# Matching loss and triple-transit echo of bidirectional transducers

## Claim and conventions

A delay line has two identical transducers, A and B, on one acoustic path. A turns an electrical signal into a guided wave, and B turns the wave back. Each transducer radiates both ways.

**Claim.** Let a transducer be lossless, mirror symmetric and conjugately matched at its electrical port. Then:

1. driven electrically, it sends half of the available power each way;
2. hit by a wave from one side, it reflects one quarter of the power, transmits one quarter and delivers one half to the electrical load;
3. a line of two such transducers has a first-arrival loss of $10\log_{10}4=$ 6.02 dB;
4. the triple-transit echo (A to B, back to A, again to B) lies $10\log_{10}16=$ 12.0 dB below the first arrival.

Conventions for both routes:

- Time factor $e^{i\omega t}$. Phasors are rms values, so electrical power is $\mathrm{Re}(VI^*)$.
- Available power $P_{av}$ is the largest power that the source can deliver to any passive load.
- Waves that leave the line outward, to the left of A or to the right of B, are absorbed.
- The path between A and B is lossless unless a path loss is stated.
- A and B couple through the acoustic wave alone, with no direct electrical feedthrough.

## Route 1: energy conservation in a three-port

**Ports.** Ports 1 and 2 are the acoustic sides, port 3 is the electrical side. Any lossless matching network is counted as part of the transducer. Incoming amplitudes $a_j$ and outgoing amplitudes $b_j$ are scaled so that $|a_j|^2$ and $|b_j|^2$ are powers. Linearity gives
$$b_i=\sum_j S_{ij}a_j .$$

**Premises in matrix form.**

- Lossless: outgoing power equals incoming power for every input, so $S$ is unitary. Its rows and its columns are then orthonormal.
- Matched: $S_{33}=0$. A source at port 3 gets nothing back, so all its available power enters.
- Mirror symmetric: the mirror exchanges ports 1 and 2 and multiplies the voltage by $\sigma=\pm1$. Hence
$$S_{22}=S_{11},\quad S_{12}=S_{21},\quad S_{23}=\sigma S_{13},\quad S_{32}=\sigma S_{31}.$$

**Step 1: emission.** Column 3 has unit norm:
$$|S_{13}|^2+|S_{23}|^2+|S_{33}|^2=1 .$$
The last term vanishes and the first two are equal, so
$$|S_{13}|^2=|S_{23}|^2=\tfrac12 .$$
This is part 1 of the claim.

**Step 2: reception.** Row 3 has unit norm as well. The same argument gives
$$|S_{31}|^2=|S_{32}|^2=\tfrac12 .$$
Half of a wave that arrives from one side reaches the load.

**Step 3: the rest is shared equally.** Columns 1 and 3 are orthogonal:
$$S_{11}^*S_{13}+S_{21}^*S_{23}+S_{31}^*S_{33}=0 .$$
Put $S_{33}=0$ and $S_{23}=\sigma S_{13}$, then divide by $S_{13}\neq0$:
$$S_{21}=-\sigma S_{11}.$$
Reflected and transmitted power are equal.

**Step 4: reflection.** Column 1 has unit norm:
$$2|S_{11}|^2+\tfrac12=1\quad\Rightarrow\quad |S_{11}|^2=|S_{21}|^2=\tfrac14 .$$
This is part 2 of the claim.

**Reading.** Send equal powers from both sides with $a_2=\sigma a_1$. Then
$$b_1=(S_{11}+\sigma S_{12})a_1=0,$$
and likewise $b_2=0$: the load takes everything. With $a_2=-\sigma a_1$ instead,
$$b_3=(S_{31}-\sigma S_{32})a_1=0,$$
and the load takes nothing. A wave from one side is an equal mixture of these two inputs. Its first half is absorbed in the load. Its second half leaves as equal waves on both sides, one quarter each.

**Step 5: the delay line, by arrivals.** Take a burst short enough that successive arrivals at B do not overlap, with scattering coefficients constant over its spectrum. Follow the power.

| Event | Factor | Power relative to $P_{av}$ |
|---|---|---|
| A radiates toward B | 1/2 | 1/2 |
| B converts the first arrival | 1/2 | 1/4 |

The first arrival carries $P_{av}/4$, which is part 3.

For the echo, B reflects one quarter of what reaches it. This wave returns to A. The source resistance still terminates port 3 of A, so A is matched and reflects one quarter. The wave reaches B with $\tfrac14\cdot\tfrac14=\tfrac1{16}$ of the power of the first wave. B converts both arrivals with the same factor, so
$$\frac{P_{echo}}{P_{main}}=\frac1{16},$$
which is part 4.

**Path loss.** Let each transit cost $\alpha$ decibels. The first arrival makes one transit and the echo three. The first-arrival loss rises by $\alpha$, and the echo drops by a further $2\alpha$ relative to the first arrival.

## Route 2: equation of motion and circuit equations

This route uses no scattering matrix. It solves a driven wave equation for a line with electrodes, then treats the delay line as a circuit with two nodes.

**Model.** Let $w(x)$ be the particle velocity of the guided wave and $T(x)$ the internal force. The line has mass $m$ and stiffness $K$ in the sense of
$$i\omega m\,w=\frac{dT}{dx}+f(x)V,\qquad i\omega T=K\frac{dw}{dx}.$$
Here $m$ is mass per length, $K$ is a force per unit strain, and $f(x)V$ is the force per length that the electrode voltage exerts. The function $f$ is real and even about the transducer centre $x=0$. Define
$$k=\omega\sqrt{m/K},\qquad Z=\sqrt{mK}.$$
A free travelling wave of velocity amplitude $w_0$ carries the power $Z|w_0|^2$.

**Current.** The force does work on the line at the rate $V\int f w\,dx$ in instantaneous quantities. A capacitance $C$ stores the remaining electrical energy. Energy balance at the terminals gives the phasor current into the transducer:
$$I=i\omega C\,V+\int f(x)\,w(x)\,dx .$$

**Step 1: radiated wave.** Eliminating $T$ gives
$$\frac{d^2w}{dx^2}+k^2w=-\frac{i\omega}{K}f(x)V .$$
For a unit point force at $x'$ the outgoing solution is $e^{-ik|x-x'|}/(2Z)$. Its slope jumps by $-ik/Z=-i\omega/K$ at $x'$, as required. Superposition gives
$$w(x)=\frac{V}{2Z}\int f(x')e^{-ik|x-x'|}dx' .$$
With $\Phi=\int f(x)\cos kx\,dx$ and $f$ even, the wave outside the electrodes is
$$w=\frac{\Phi V}{2Z}e^{\mp ikx},$$
with the upper sign on the right. The two sides have equal amplitude.

**Step 2: admittance.** Insert this wave into the current. The admittance is $Y=G+iB$ with
$$G=\frac1{2Z}\iint f(x)f(x')\cos k(x-x')\,dx\,dx'=\frac{\Phi^2}{2Z},$$
$$B=\omega C-\frac1{2Z}\iint f(x)f(x')\sin k|x-x'|\,dx\,dx'.$$
The form of $G$ follows from $\cos k(x-x')=\cos kx\cos kx'+\sin kx\sin kx'$, since the sine integrals vanish for even $f$.

**Step 3: emission.** Each side carries
$$Z\left|\frac{\Phi V}{2Z}\right|^2=\frac{\Phi^2|V|^2}{4Z}=\frac12G|V|^2 .$$
The electrical input is $G|V|^2$. Under conjugate match, the source admittance is $Y^*=G-iB$ and the input equals $P_{av}$. Half goes each way.

**Step 4: reflection.** Let a wave $w_ie^{-ikx}$ arrive from the left, with a load $Y_L$ on the terminals. The total velocity is the incident wave plus the wave that $V$ radiates. Since $\int f e^{-ikx}dx=\Phi$,
$$I=YV+\Phi w_i,\qquad I=-Y_LV .$$
Therefore
$$V=-\frac{\Phi w_i}{Y+Y_L}.$$
The left-going wave has amplitude $\Phi V/(2Z)$. Its ratio to $w_i$ is the reflection coefficient
$$r=-\frac{G}{Y+Y_L}.$$
On the right the incident wave adds to the radiated one, so the transmission coefficient is $t=1+r$.

For the conjugate load $Y_L=Y^*$, the sum is $Y+Y_L=2G$. Hence
$$r=-\tfrac12,\qquad t=\tfrac12 .$$
Each gives one quarter of the power. The load receives
$$\frac{G|V|^2}{Z|w_i|^2}=\frac{\Phi^2}{4GZ}=\frac12 .$$

**What the reflection is.** For a short circuit, $Y_L\to\infty$ and $r\to0$: the model transducer is transparent. The reflected wave is thus radiated by the voltage that the arriving wave builds up on the load. Power extraction requires this voltage, and the voltage radiates both ways.

**Step 5: two nodes.** Place the centres of A and B a distance $D$ apart and set $\theta=kD$. A voltage $V_B$ sends a wave to A with amplitude $\Phi V_Be^{-i\theta}/(2Z)$ at A's centre. It adds the current
$$\Phi\cdot\frac{\Phi V_B}{2Z}e^{-i\theta}=Ge^{-i\theta}V_B$$
at A. The same mutual admittance acts from A to B. Drive A with a current source $I_s$ of internal admittance $Y^*$, and load B with $Y^*$. The node equations are
$$(Y+Y^*)V_A+Ge^{-i\theta}V_B=I_s,\qquad Ge^{-i\theta}V_A+(Y+Y^*)V_B=0 .$$
Solving for $V_B$ with $G=(Y+Y^*)/2$:
$$V_B=-\frac{I_s}{G}\,\frac{e^{-i\theta}}{4-e^{-2i\theta}} .$$

**Step 6: arrivals in the solution.** Expand in powers of $e^{-2i\theta}/4$, which has modulus below one:
$$V_B=-\frac{I_s}{4G}\left(e^{-i\theta}+\tfrac14e^{-3i\theta}+\tfrac1{16}e^{-5i\theta}+\dots\right).$$
The phase $e^{-i\theta}$ marks one transit and $e^{-3i\theta}$ marks three.

- First term: the load power is $G|I_s/(4G)|^2=|I_s|^2/(16G)$. The available power is $|I_s|^2/(4G)$. The ratio is $1/4$.
- Second term: its amplitude is $1/4$ of the first, so its power is $1/16$ of the first.

These are parts 3 and 4, found without following a reflected wave.

**Steady tone.** For a continuous tone all terms overlap. The closed form gives
$$\frac{P_{out}}{P_{av}}=\frac{4}{\left|4-e^{-2i\theta}\right|^2}.$$
This ranges from 0.160 to 0.444, a peak-to-peak ripple of 4.44 dB. The average over a period of $\theta$ is 0.267, which is the sum of the powers of the separate arrivals, $\tfrac14(1+\tfrac1{16}+\dots)$. The loss in part 3 therefore belongs to the first arrival, while a steady tone can lose more or less.

The output power peaks whenever $\theta$ is a multiple of $\pi$ and falls below the first-arrival level of 1/4 around the points halfway between. The plot shows $P_{out}/P_{av}$ against $\theta/\pi$ for a steady tone on a conjugately matched line without path loss, once with all arrivals and once with only the first arrival and the triple-transit echo. These two terms already produce the ripple, but their sum peaks at 0.391 instead of 0.444.

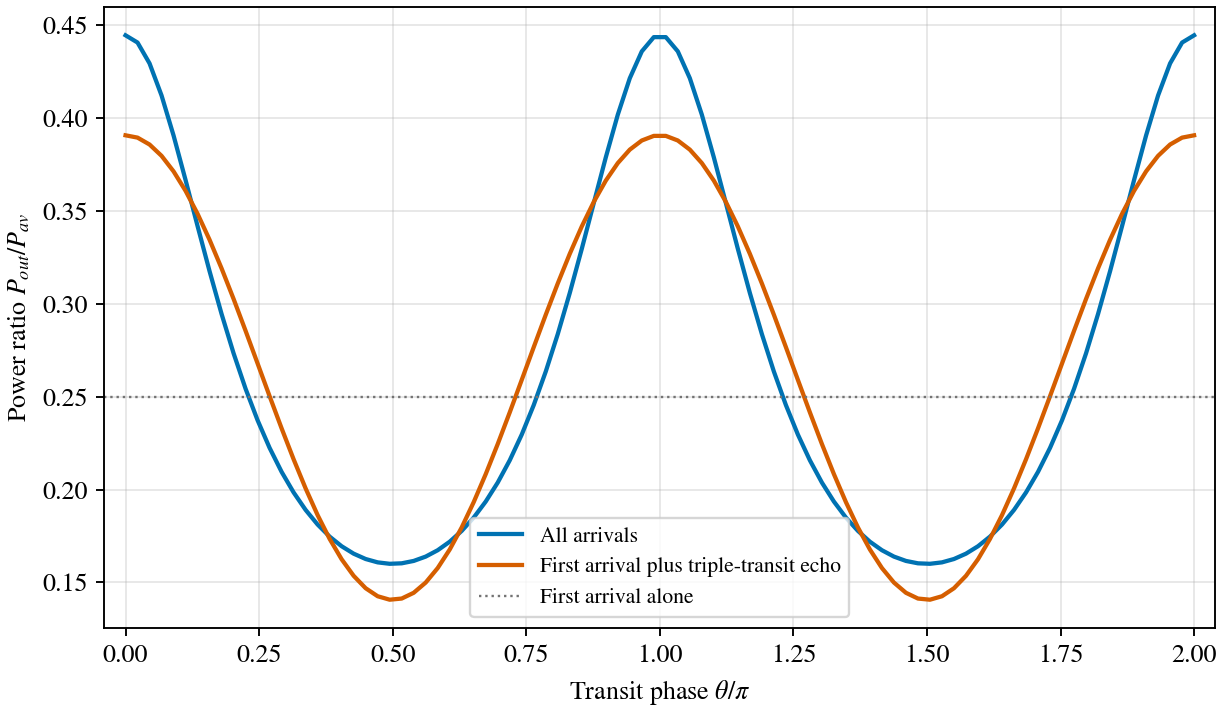

**Off match.** Keep the susceptance tuned out and let source and load conductance both be $yG$. Then $Y+Y_L=(1+y)G$, and the same steps give
$$r=-\frac1{1+y},\qquad \frac{P_{main}}{P_{av}}=\left[\frac{2y}{(1+y)^2}\right]^2,\qquad \frac{P_{echo}}{P_{main}}=\frac1{(1+y)^4}.$$
Since $(1+y)^2\ge4y$, the first-arrival loss is least at $y=1$. The echo ratio falls steadily as $y$ grows. A larger conductance thus buys echo suppression with loss:

| $y$ | First-arrival loss (dB) | Echo below first arrival (dB) |
|---|---|---|
| 1 | 6.02 | 12.0 |
| 2 | 7.04 | 19.1 |
| 4 | 9.90 | 28.0 |
| 8 | 14.1 | 38.2 |

## A model line at 150 MHz

Take a model of a zinc oxide film on silicon. In the model the film supplies the piezoelectric force, and film and substrate together carry one guided wave. Its assumed velocity is 4500 m/s, for phase and group alike. The figures below are the model's.

**Geometry.** The wavelength is $\lambda=$ 30 µm. Each transducer has $M=$ 21 electrodes at a pitch of $\lambda/2=$ 15 µm, with forces of alternating sign:
$$f(x)=g\sum_n(-1)^n\delta(x-n\lambda/2),\qquad |n|\le (M-1)/2 .$$
Here $g$ is the force per volt at one electrode. An odd $M$ makes $f$ even. At the design frequency $\cos(kn\lambda/2)=(-1)^n$, so
$$\Phi=Mg,\qquad G=\frac{M^2g^2}{2Z}.$$
All electrode distances are multiples of $\lambda/2$, so $\sin k|x-x'|$ vanishes for each pair. The susceptance is then $B=\omega C$.

**Matching.** Assume a radiation resistance $1/G=$ 500 Ω and a capacitance $C=$ 5 pF. Source and load are 50 Ω.

- A parallel inductance $1/(\omega^2C)=$ 225 nH cancels the susceptance.
- An ideal transformer of turns ratio $\sqrt{1/(GR_0)}=$ 3.16 raises $R_0=$ 50 Ω to $1/G$.

Both elements are lossless, and together they present $Y^*$ to the transducer.

**Timing.** The centres are 3 mm apart. One transit takes $\tau=D/v=$ 667 ns. The triple-transit echo arrives at $3\tau=$ 2000 ns, a lag of $2\tau=$ 1330 ns behind the first arrival. A burst of 500 ns is shorter than this lag, so the two arrivals are separate when the scattering coefficients are constant over its spectrum.

**Power.** Let the available power during the burst be 1 mW.

- Voltage on transducer A: $\sqrt{P_{av}/G}=$ 0.707 V rms.
- First arrival in the load: 250 µW.
- Triple-transit echo in the load: 15.6 µW.

With an assumed path loss of 1 dB per transit, the first-arrival loss becomes 7.02 dB and the echo lies 14.0 dB below the first arrival.

**Steady tone.** The spacing is $D/\lambda=$ 100 wavelengths, a whole number, so $\cos2\theta=1$. Without path loss, a continuous tone at the design frequency sits on a ripple maximum and loses 3.52 dB. Maxima repeat every $1/(2\tau)=$ 750 kHz while the admittances stay constant. Halfway between them the loss is 7.96 dB.

## What each route assumes

**Shared premises.** Both routes take a linear device, one guided mode, a single frequency or a band with constant coefficients, mirror symmetry and a conjugate match. Both absorb the outward waves and exclude electrical feedthrough.

**Route 1** assumes that all power leaves through the three ports. It needs:

- unitarity of $S$, including the matching network;
- $S_{33}=0$ with both acoustic sides free of returning waves;
- mirror symmetry of the complete three-port.

It needs no law of transduction, no electrode pattern and no reciprocity. Electrodes that reflect mechanically are allowed if the whole stays lossless and symmetric. In return, the route leaves the phase of $S_{11}$ open and says nothing about other loads.

**Route 2** assumes a definite mechanism. It needs:

- a uniform line with the stated equation of motion;
- a force proportional to voltage, with a real and even distribution $f$;
- electrodes that do not reflect when short-circuited;
- a lossless capacitance as the remaining electrical element.

Unitarity is not put in. The balance $\tfrac14+\tfrac14+\tfrac12=1$ comes out of the solution. In return for the narrower model, the route gives the sign of $r$, the response to any load and the steady ripple.

**Where symmetry enters.** Drop the mirror symmetry in Route 1, but add reciprocity, $S_{ij}=S_{ji}$. Let the matched transducer send the fraction $p$ through port 1 and $1-p$ through port 2, with $0<p<1$. Orthogonality of columns 1 and 3 gives
$$p|S_{11}|^2=(1-p)|S_{21}|^2,$$
and the norm of column 1 gives $|S_{11}|^2+|S_{21}|^2=1-p$. Hence
$$|S_{11}|^2=(1-p)^2 .$$
If the two transducers face each other with their ports 1, the first arrival carries $p^2P_{av}$ and the echo is weaker by the factor $(1-p)^4$. At $p=\tfrac12$ these are $1/4$ and $1/16$. As $p\to1$, loss and echo vanish together. The matching loss and the echo of the symmetric line thus both stem from the equal division of power between the two directions.